> *My planned gate stack has 2 nm of HfO₂, but the plot I have only shows 1.5, 3 and 6 nm. I want the slow response of the ions to at least double my gate capacitance. Can I read off how much interfacial SiO₂ I can afford, or do I need a new calculation?*

You can read it off. The three curves in panel (b) are one curve, stretched sideways.

The ratio plotted there is close to the factor you want. At 600 nm the ions can't follow the field, so $n^2$ counts almost only the electrons. The static permittivity, which is the right one for a gate, includes the ions too.

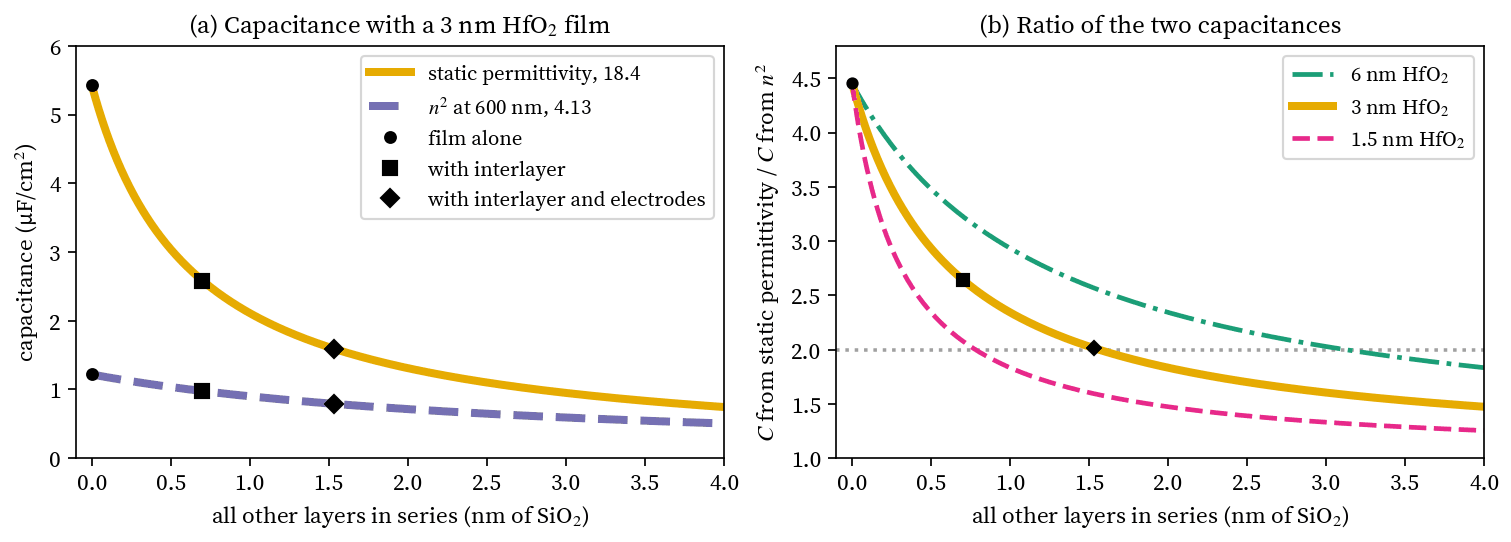

Follow the dotted line at 2 in panel (b) and note where it meets magenta, yellow and teal. Each time the film thickness doubles, so does the crossing position. The same holds at any other height, because the layers are in series. Let $t$ be the HfO₂ thickness and $x$ everything else, expressed as nm of SiO₂ (permittivity 3.9). Then

$$
\text{ratio}=\frac{x/t+3.9/n^2}{x/t+3.9/\kappa},
$$

where $\kappa$ is the static permittivity. Only $x/t$ matters, provided the film keeps the same permittivities as it gets thinner.

**Your budget.** Take the yellow crossing and multiply it by 2/3. That leaves a 2 nm film about 1.0 nm for *all* the other layers together.

The electrodes spend most of this. The step from square to diamond is their share: about 0.83 nm, of which 0.54 nm comes from the finite depth of the electrons in the silicon and 0.29 nm from screening in the metal. If you work at the same charge density (about 1.3 µC/cm²), these carry over to your stack:

- With both electrode terms, the interlayer can have $1.0-0.83\approx0.2$ nm. That is thinner than a single layer of SiO₂ units, so in practice you'd need no interlayer at all.
- With the silicon term alone, it can have $1.0-0.54\approx0.5$ nm.

The second case is worth keeping in view, because electron spill-out from the metal, left out here, can cancel much of the metal term. Your decision therefore depends more on the metal interface than on the next decimal of $\kappa$.

**If you keep the 0.7 nm interlayer.** The total is then 1.53 nm, as at the diamond. For your film, read the yellow curve at $1.53\times3/2\approx2.3$ nm. You land below the dotted line, so this stack misses your target even though the 3 nm film just meets it.

**The capacitance itself** scales too, with one extra factor. Stretching every thickness by the same amount divides the capacitance by that amount. So read the solid curve in panel (a) at the same 2.3 nm, then multiply by 3/2. Compare the result with the upper diamond: removing a third of the HfO₂ gains you only about a tenth in capacitance. Thinning the film does raise the capacitance, but it also hands more of the voltage to layers that the HfO₂ ions can't help.

How far to trust this: $\kappa=18.4$ comes from a model with one effective lattice mode and rough typical constants, although real films do lie around 20. The electrode terms are estimates as well, and the capacitance is total charge over voltage, not the slope a small-signal measurement gives. I'd use the plot to choose between stacks, not to settle a 5% difference.

**Try it on another stack:** 4.5 nm of HfO₂, with everything else adding up to 1.5 nm of SiO₂.

1. Rescale to the 3 nm film: $1.5\times3/4.5=1.0$ nm.
2. Read the yellow curve in panel (b) there. That is your ratio, with no further factor.
3. Read the solid curve in panel (a) at the same place and multiply by $3/4.5$. That is your capacitance.

To check step 2, go back to 1.5 nm on the axis of panel (b). Your ratio should fall between the yellow and teal curves there. If it doesn't, you've probably stretched the axis the wrong way.